ELECTRONIC FRICTION OF A RESONANT LEVEL AND THE PHASE-SHIFT FORMULA

1. Premises and conventions

- x is a classical nuclear coordinate with mass M. The electrons are quantum and independent. Their one-particle Hamiltonian for one spin is H(x).
- A prime on H, h, g, Γ or δ means d/dx. Matrix elements are H'_ab = ⟨a|H'|b⟩ in the eigenbasis H|a⟩ = ε_a|a⟩ at the current x.
- f(ε) = 1/{exp[(ε − μ)/k_BT] + 1}, with μ and T held fixed by an infinite metal; f' is its derivative in ε.
- The metal is first made infinite, so that the spectrum is continuous. Long-time limits come after that.
- At time 0 the electrons are in equilibrium for x(0).
- The motion is slow: terms linear in the velocity are kept, and the memory kernel below has a finite time integral.
- The friction coefficient γ is defined by a mean force −γẋ. It is quoted per spin; the symbol η is used for both spins together.

2. Projection onto the instantaneous equilibrium

Let σ be the many-electron density operator, with Tr σ = 1. Let Ĥ = Σ_ab H_ab c†_a c_b, written in any fixed basis, and let

Lσ = −(i/ħ)[Ĥ, σ],  dσ/dt = Lσ.

Let σ_eq(x) be the grand-canonical state at frozen x. Define

P_t σ = σ_eq(x(t)) Tr σ.

Since Tr σ_eq = 1, P_t² = P_t, so P_t is a projector. Split σ = σ_eq(x(t)) + χ. Because Lσ_eq = 0,

dχ/dt = Lχ − ẋ ∂_x σ_eq.  (1)

A commutator with Ĥ leaves the trace unchanged, so P_t Lχ = 0. The projected generator therefore acts on χ as L itself, and the memory is carried by ordinary electron dynamics.

Now pass to the one-particle matrix ρ_ab = Tr(σ c†_b c_a). Ĥ is quadratic, so this matrix obeys a closed equation, dρ/dt = −(i/ħ)[H, ρ]. The state σ_eq maps to f(H). With r = ρ − f(H(x(t))), equation (1) becomes

dr/dt = −(i/ħ)[H, r] − ẋ ∂_x f(H),  r(0) = 0.

Its solution, with U(t,s) the one-particle propagator along the path, is

r(t) = −∫₀ᵗ ds ẋ(s) U(t,s) [∂_x f(H)]_{x(s)} U†(t,s).

The mean electronic force is −Tr(ρH') = −Tr[f(H)H'] − Tr(rH'). The first term is the adiabatic force. The second is

F_fr(t) = ∫₀ᵗ ds ẋ(s) Tr{H' U ∂_x f(H) U†}.

One factor ẋ is already present. Replacing x(s) by x(t) inside the trace changes the result at second order in the velocity. To first order, therefore,

F_fr(t) = −∫₀ᵗ ds K(t − s) ẋ(s),
K(τ) = −Tr{H' exp(−iHτ/ħ) ∂_x f(H) exp(iHτ/ħ)}.  (2)

3. The kernel in the eigenbasis

For a power of H, the product rule gives ∂_x Hⁿ = Σ_j H^j H' H^(n−1−j), with j from 0 to n − 1. Its matrix element is

(∂_x Hⁿ)_ab = H'_ab Σ_j ε_a^j ε_b^(n−1−j) = H'_ab (ε_aⁿ − ε_bⁿ)/(ε_a − ε_b),

with the value n ε_aⁿ⁻¹ H'_ab at equal energies. By linearity this holds for polynomials. On a bounded spectrum f and f' can be approximated together by polynomials, so

(∂_x f(H))_ab = H'_ab D_ab,  D_ab = (f_a − f_b)/(ε_a − ε_b),  D_ab → f'(ε_a) for ε_b → ε_a.

An unbounded band is reached as the limit of bounded ones. Insert this in (2). The weight |H'_ab|² D_ab is symmetric in a and b, so the odd part of the exponential cancels:

K(τ) = −Σ_ab |H'_ab|² D_ab cos[(ε_a − ε_b)τ/ħ].  (3)

The generalised Langevin equation, with total adiabatic potential W(x) and random force ξ, is

M ẍ = −dW/dx − ∫₀ᵗ ds K(t − s) ẋ(s) + ξ(t).

If ẋ changes little over the memory time, ẋ(s) can be replaced by ẋ(t). Then γ = ∫₀^∞ K dτ. A convergence factor gives

∫₀^∞ exp(−κτ) cos(ωτ) dτ = κ/(κ² + ω²) → π δ(ω) as κ → 0⁺.

Here δ(ω) is Dirac's function; δ(ε, x) and δ_l below are phase shifts. With ω = (ε_a − ε_b)/ħ, the delta function equals ħ δ(ε_a − ε_b), and D_ab becomes f'. Hence

γ = −πħ ∫ dε f'(ε) Σ_ab |H'_ab|² δ(ε − ε_a) δ(ε − ε_b).  (4)

Since −f' > 0 at T > 0, γ ≥ 0.

Noise strength. The force operator is −Σ_ab H'_ab c†_a c_b. Wick's theorem for independent electrons in equilibrium gives

⟨δF(t) δF(0)⟩ = Σ_ab |H'_ab|² f_a (1 − f_b) exp[i(ε_a − ε_b)t/ħ].

Its integral over all t brings 2πħ δ(ε_a − ε_b). With f(1 − f) = −k_BT f',

∫ dt ⟨δF(t) δF(0)⟩ = 2k_BT γ.

The same sum over equal-energy pairs thus fixes both drag and zero-frequency noise.

4. The Newns-Anderson level

Take one orbital |d⟩, orthogonal to band states |k⟩:

H = h(x)|d⟩⟨d| + Σ_k ε_k |k⟩⟨k| + g(x) Σ_k v_k (|d⟩⟨k| + |k⟩⟨d|),

with real v_k, and g ≠ 0. The nucleus changes the level and the common strength g of the coupling. Define the full width

Γ(x) = 2π g² Σ_k v_k² δ(ε − ε_k).

Wide band means that Γ does not depend on ε for −D < ε < D, with D → ∞.

Matrix elements. Let d_a = ⟨d|a⟩. Project H|a⟩ = ε_a|a⟩ on ⟨d|:

(ε_a − h) d_a = g Σ_k v_k ⟨k|a⟩.  (5)

The derivative of H is

H' = h'|d⟩⟨d| + g' Σ_k v_k (|d⟩⟨k| + |k⟩⟨d|).

Use (5) for each band sum:

H'_ab = d_a* d_b [h' + (g'/g)(ε_a + ε_b − 2h)].

At ε_a = ε_b = ε the bracket is h' + 2(ε − h)g'/g. Since Γ ∝ g², Γ'/Γ = 2g'/g, so

H'_ab = d_a* d_b B(ε),  B(ε) = h' + (ε − h)Γ'/Γ.  (6)

The second term in B comes from the changing hybridisation. It vanishes at ε = h.

Spectral function. Put A(ε) = Σ_a |d_a|² δ(ε − ε_a). The double sum in (4) then factorises into B²A²:

γ = −πħ ∫ dε [h' + (ε − h)Γ'/Γ]² A(ε)² f'(ε).  (7)

To find A, eliminate the band from the resolvent:

G(ε) = 1/[ε − h − Σ(ε)],  Σ(ε) = g² Σ_k v_k²/(ε + i0 − ε_k).

In the wide band, Im Σ = −Γ/2. The real part is (Γ/2π) ln|(D + ε)/(D − ε)|, which tends to 0 at fixed ε as D → ∞. From A = −Im G/π,

A(ε) = (Γ/2π)/[(ε − h)² + Γ²/4],  ∫ A dε = 1.  (8)

This unit normalisation belongs to the prefactor πħ in (7).

5. Phase shift of the level

Define δ(ε, x) by

cot δ = 2(h − ε)/Γ,  0 < δ < π.  (9)

Then exp(2iδ) = (cot δ + i)/(cot δ − i) = (ε − h − iΓ/2)/(ε − h + iΓ/2) = 1 − iΓG(ε), which is the scattering factor of the band channel coupled to the level. Differentiate (9) at fixed ε:

−δ'/sin²δ = (2/Γ)[h' − (h − ε)Γ'/Γ] = (2/Γ) B(ε).

Equation (9) also gives sin²δ = (Γ²/4)/[(ε − h)² + Γ²/4]. Therefore

δ' = −(Γ/2) B/[(ε − h)² + Γ²/4] = −π A(ε) B(ε).  (10)

Square (10) and insert it in (7):

γ = (ħ/π) ∫ dε [−f'(ε)] (∂δ/∂x)².  (11)

So at finite temperature the friction is a thermal average of the squared phase velocity with respect to x.

Zero temperature. (∂δ/∂x)² is bounded and continuous in ε, and −f' tends to a delta function at μ. Hence

γ = (ħ/π)(dδ/dx)², with δ taken at ε = μ.  (12)

The phase also counts charge. At T = 0 the occupation per spin is

n_d = ∫_{−∞}^μ A dε = 1/2 + (1/π) arctan[2(μ − h)/Γ] = δ(μ)/π.

Thus γ = πħ (dn_d/dx)². A displacement that leaves the level's occupation stationary has zero friction in this model at T = 0, even if h and Γ both change.

Narrow-level limit. Let Γ' = 0 and Γ/k_BT → 0. Then f' is constant across the resonance. With ∫ A² dε = 1/(πΓ), (7) gives

γ → ħ h'² f(h)[1 − f(h)]/(Γ k_BT).

The full friction (7) is compared with its zero-temperature value (12) and with the narrow-level limit as k_BT/Γ varies, for a level held at h = μ with Γ' = 0. It leaves the zero-temperature plateau and falls towards the narrow-level line, staying below both. The two limiting forms cross at k_BT/Γ = π/16 ≈ 0.196, where neither is yet accurate.

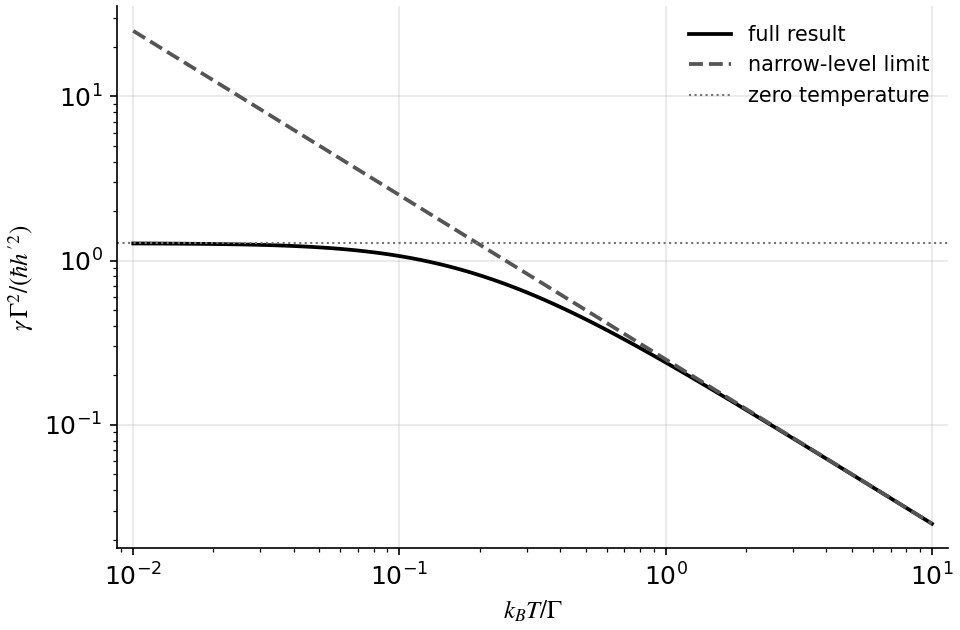

6. An atom in jellium

Premises for this section: T = 0; a uniform, infinite host with Fermi wavevector k_F; two equal spin populations; and a spherical effective potential V(|r − X|) carried rigidly with the atom at X. V decays faster than 1/r² at large r, and r²V → 0 at the origin. The electrons are independent in this potential. Equation (4) applies with H = p²/2mₑ + V.

Move the atom along z and evaluate at X = 0:

H' = −∂V/∂z = −(dV/dr) cos θ.

Write the continuum states as (u_l(r)/r)Y_lm, and normalise them to δ(E − E'). At large r,

u_l → N sin(kr − lπ/2 + δ_l),  N² = 2mₑ/(πħ²k).

This N follows from ∫ sin(kr) sin(k'r) dr = (π/2) δ(k − k') for k, k' > 0 and δ(k − k') = (ħ²k/mₑ) δ(E − E'). Equation (4) now becomes a sum over channels at the Fermi energy. Bound states lie at other energies and do not contribute.

Angular part. The recursion for cos θ Y_lm couples l to l ± 1, with

|⟨l+1,m|cos θ|l,m⟩|² = [(l + 1)² − m²]/[(2l + 1)(2l + 3)].

Use Σ_m m² = l(l + 1)(2l + 1)/3, with m from −l to l:

Σ_m |⟨l+1,m|cos θ|l,m⟩|² = (l + 1)/3.  (13)

Both orders of a pair (l, l+1) appear in (4), which gives a factor 2.

Radial part. In this paragraph a prime means d/dr. Put w = 2mₑV/ħ², q = w − k², u = u_l and v = u_{l+1}. The radial equations are

u'' = [q + l(l + 1)/r²] u,  v'' = [q + (l + 1)(l + 2)/r²] v.

They give

(u'v')' = q(uv)' + (l + 1)[l uv' + (l + 2) u'v]/r².

Subtract this from (q uv)' = w'uv + q(uv)':

w'uv = (q uv − u'v')' + (l + 1)[(l + 1)(uv)' + u'v − uv']/r².  (14)

The last bracket over r² is also a derivative. The radial equations give

[(u'v − uv')/r]' = −(u'v − uv')/r² − 2(l + 1)uv/r³,

while (uv/r²)' = (uv)'/r² − 2uv/r³. Multiply the latter by l + 1 and subtract the former. The uv/r³ terms cancel, and

[(l + 1)(uv)' + u'v − uv']/r² = [(l + 1)uv/r² − (u'v − uv')/r]'.

Equation (14) is therefore

w'uv = d/dr { [q + (l + 1)²/r²]uv − u'v' − (l + 1)(u'v − uv')/r }.

At r = 0, u ∝ r^(l+1) and v ∝ r^(l+2), so the brace vanishes. At large r it tends to −k²uv − u'v'. With φ = kr − lπ/2, the asymptotic functions are

u = N sin(φ + δ_l),  v = −N cos(φ + δ_{l+1}).

The r-dependence cancels in the combination:

−k²uv − u'v' = k²N² sin(δ_l − δ_{l+1}).

Multiply by ħ²/2mₑ and use N²:

∫₀^∞ u_l (dV/dr) u_{l+1} dr = (k/π) sin(δ_l − δ_{l+1}).  (15)

Assembly. From (4), (13) and (15), the friction per spin is

πħ Σ_l [2(l + 1)/3](k_F²/π²) sin²(δ_l − δ_{l+1}).

Two spins double it:

η = (4ħk_F²/3π) Σ_l (l + 1) sin²(δ_l − δ_{l+1}),  (16)

with l from 0 to ∞ and all phases at k_F.

Atomic units. Let n be the total electron density. Then n = k_F³/(3π²) = 3/(4πr_s³), with r_s in units of a₀. Setting ħ = mₑ = a₀ = 1 in (16) gives

η = [3/(k_F r_s³)] Σ_l (l + 1) sin²(δ_l − δ_{l+1}).  (17)

The atomic unit of η is ħ/a₀².

Scattering form. The amplitude is F(θ) = (1/k)Σ_l (2l + 1) exp(iδ_l) sin δ_l P_l(cos θ). Define σ_tr = ∫(1 − cos θ)|F|² dΩ. Orthogonality and the recursion of the P_l give

σ_tr = (4π/k²)[Σ_l (2l + 1) sin²δ_l − 2Σ_l (l + 1) sin δ_l sin δ_{l+1} cos(δ_l − δ_{l+1})].

Apply sin²(a − b) = sin²a + sin²b − 2 sin a sin b cos(a − b) to each pair, and collect the coefficient l + 1 + l of sin²δ_l:

σ_tr = (4π/k²) Σ_l (l + 1) sin²(δ_l − δ_{l+1}).

Hence (16) is η = nħk_F σ_tr(k_F): electron density times Fermi momentum times transport cross-section.

7. Numerical illustration: slow H in an aluminium model

Jellium takes the place of crystalline aluminium. Its density parameter is assumed to be r_s = 2.1 a₀. The phases δ₁ = 0.1 and δ₂ = 0.02 are also assumed, and higher phases are set to zero. The results are therefore those of this model.

The s phase follows from Friedel's sum rule. At T = 0, for complete screening of one proton and equal spins,

(2/π) Σ_l (2l + 1) δ_l(k_F) = 1,

with phases continuous in k and zero at k → ∞, so that bound electrons are counted. Thus δ₀ = π/2 − 3δ₁ − 5δ₂ = 1.17.

l | δ_l | (l + 1) sin²(δ_l − δ_{l+1})
0 | 1.17 | 0.770
1 | 0.1 | 0.0128
2 | 0.02 | 0.00120

The sum is 0.784. The Fermi wavevector is

k_F = (9π/4)^(1/3)/(r_s a₀) = 17.3 nm⁻¹.

Equation (16) gives

η = 1.05 × 10⁻¹⁴ kg/s = 0.278 atomic units.

For an atom of mass 1.008 amu, the velocity relaxation time is M/η = 0.160 ps.

Let the initial kinetic energy be 1 eV. The initial speed is v₀ = √(2E₀/M) = 13.8 km/s. In the frame of the atom each electron wavevector shifts by mₑv₀/ħ. Relative to k_F this shift is v₀/v_F = 0.00692, with v_F = ħk_F/mₑ.

The uniform host exerts no adiabatic force, because its equilibrium energy does not depend on X. The mean velocity therefore obeys M dv/dt = −ηv, so v = v₀ exp(−ηt/M). Its time integral is the total mean path:

ℓ = Mv₀/η = 2.21 nm.

The initial energy loss per unit length is ηv₀ = 0.904 eV/nm.